**Maximum pull rate of a Czochralski crystal with advected sensible heat**

**Statement**

A long cylindrical crystal of radius R is pulled at the speed v from a melt at the melting temperature T_m. Its side loses heat to surroundings at T_e < T_m with the constant coefficient H. If no heat reaches the interface from the melt, the pull rate takes its largest value

v_max = κ √(2H/(kR)) · S/√(1 + S), (1)

with κ = k/(ρ_s c) and S = c(T_m − T_e)/L.

Here k, ρ_s and c are the thermal conductivity, density and specific heat of the solid, and L is the latent heat of fusion per unit mass. The number S compares the sensible heat between T_m and T_e with the latent heat.

**Premises and conventions**

1. The interface is flat, lies at T_m and is at rest in the furnace. The coordinate z is zero at the interface and points up into the crystal. The crystal moves as a rigid body towards larger z with the speed v > 0.

2. The state is steady in this frame, and k, ρ_s, c and L are constant.

3. T(z) is the temperature averaged over the cross-section. The heat flux leaving the side, averaged around the circumference, is H(T − T_e), with H and T_e the same at every height. This is the linearised side loss. H refers to the averaged temperature, so the temperature need not be uniform across the section.

4. The crystal is long: it is treated as extending to z → ∞, and T stays bounded there.

5. The melt delivers an average heat flux q ≥ 0 to the interface. A negative q, which would draw latent heat into a supercooled melt, is excluded.

Write θ = T − T_e, θ_m = T_m − T_e and b = √(2H/(kR)). Then b is an inverse length.

**Proof**

*Step 1: heat balance in the crystal.* Take a slice between z and z + dz, fixed in the furnace. Through each unit of cross-section, conduction carries the upward flux −k dT/dz, and the moving solid carries the enthalpy flux ρ_s v c T. A constant added to the enthalpy cancels, because the same mass flux enters and leaves the slice. The cross-section is πR² and the side area is 2πR dz. In the steady state the net axial inflow equals the side loss:

πR² d/dz (k dT/dz − ρ_s c v T) = 2πR H(T − T_e).

Division by πR², with T_e constant, gives

k θ″ − ρ_s c v θ′ − (2H/R) θ = 0. (2)

*Step 2: temperature profile.* The trial function exp(−mz) solves (2) if

k m² + ρ_s c v m − 2H/R = 0. (3)

The product of the two roots is −b², so one root is positive and the other negative. The negative root gives a function that grows without bound, which premise 4 excludes. With θ(0) = θ_m, the solution is

θ(z) = θ_m exp(−mz), m(v) = √(v²/(4κ²) + b²) − v/(2κ). (4)

Multiplying and dividing by the sum of the two terms gives the equivalent form

m(v) = b² / [√(v²/(4κ²) + b²) + v/(2κ)].

The denominator increases with v, so m(v) decreases strictly as v increases. Faster pulling carries hot solid further up and flattens the temperature profile.

*Step 3: heat balance at the interface.* Enclose the interface in a thin layer at rest. The mass ρ_s v solidifies per unit area and time and releases the heat ρ_s L v. The melt supplies q, and the crystal conducts away −kθ′(0) = k m θ_m. Hence

ρ_s L v + q = k θ_m m(v). (5)

*Step 4: the rate for q = 0.* Equation (5) then gives

m = ρ_s L v/(k θ_m) = v/(κS), (6)

because kθ_m/(ρ_s L) = κ c θ_m/L = κS. Divide (3) by k, use ρ_s c/k = 1/κ, and insert (6):

v²/(κ²S²) + v²/(κ²S) = b².

The left side equals v²(1 + S)/(κ²S²). Its positive solution is

v = κ b S/√(1 + S),

which is the rate in (1). The value of m from (6) is positive, so it is the root selected in Step 2. The solution therefore satisfies both the profile condition and the interface balance.

*Step 5: this rate is the maximum.* Suppose that a steady state with q > 0 had v ≥ v_max. Since m(v) decreases with v,

k θ_m m(v) ≤ k θ_m m(v_max) = ρ_s L v_max ≤ ρ_s L v < ρ_s L v + q.

This contradicts (5). Every steady state with q > 0 therefore has v < v_max, and the maximum belongs to q = 0. ∎

**Consequences**

*Decay length.* At the maximum rate, (1) and (6) give

m = b/√(1 + S). (7)

The excess temperature θ falls by the factor e over the length 1/m = √(1 + S)/b.

*Total heat.* The power leaving the whole side is the integral of 2πR H θ_m exp(−mz) from zero to infinity, which is 2πR H θ_m/m. With (3) and (6) it becomes

P = πR² ρ_s v_max (L + cθ_m). (8)

Each unit of mass thus gives up its latent heat and then its sensible heat down to T_e. The latent part is the fraction 1/(1 + S) of P.

*Effect of advection.* If the term ρ_s c v θ′ is left out of (2), then m = b, and (5) with q = 0 gives the rate v_0 = κbS. Therefore

v_max/v_0 = 1/√(1 + S). (9)

Two changes combine in this ratio. The heat to be removed per unit mass rises by the factor 1 + S, while the longer hot section raises the side loss by the factor √(1 + S). The quotient of the second factor and the first is (9).

*Effect of radius.* At fixed H, T_e and material constants, v_max is proportional to 1/√R.

**Numerical illustration**

Consider a model of a silicon crystal of diameter 200 mm inside a tungsten radiation shield. The shield enters through T_e and H. The following parameters are assumed; the results belong to this model.

- Melting temperature T_m = 1700 K
- Effective surroundings temperature T_e = 900 K
- Thermal conductivity k = 25 W/(m K)
- Density ρ_s = 2300 kg/m³
- Specific heat c = 1000 J/(kg K)
- Latent heat L = 1.8 × 10⁶ J/kg
- Side-loss coefficient H = 100 W/(m² K)

The radius is R = 100 mm. The combined quantities are

κ = k/(ρ_s c) = 10.9 mm²/s,

S = c(T_m − T_e)/L = 0.444,

b = √(2H/(kR)) = 8.94 m⁻¹.

Equation (1) gives

v_max = 3.60 × 10⁻⁵ m/s = 2.16 mm/min.

Without the advection term the rate would be v_0 = 2.59 mm/min, so advection multiplies the calculated rate by 0.832.

From (7), the decay length is 1/m = 134 mm, and the temperature gradient at the interface has the magnitude mθ_m = 5.95 K/mm. From (8), the side of the crystal gives off P = 6750 W, of which the fraction 0.692 is latent heat.

Step 5 compares the flux kθ_m m(v) conducted into the crystal with the latent-heat flux ρ_s L v, and both are plotted here against the pull rate for the model crystal, with R = 100 mm, T_e = 900 K, H = 100 W/(m² K) and the other parameters as listed above. The falling conduction curve meets the rising latent-heat line at v_max = 2.16 mm/min. To the left of the crossing the gap between them is the melt heat flux q; to the right q would have to be negative, which premise 5 excludes.

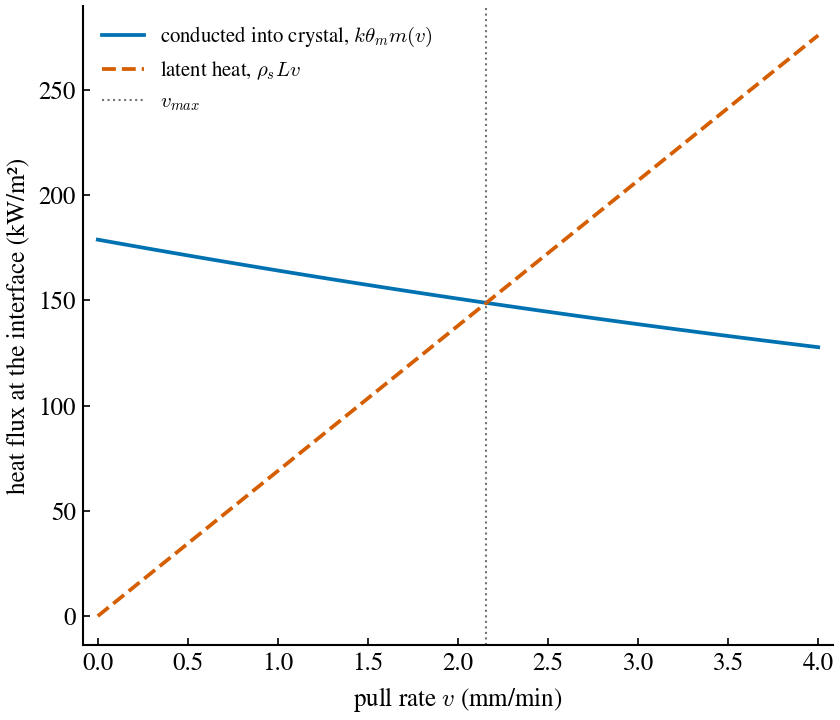

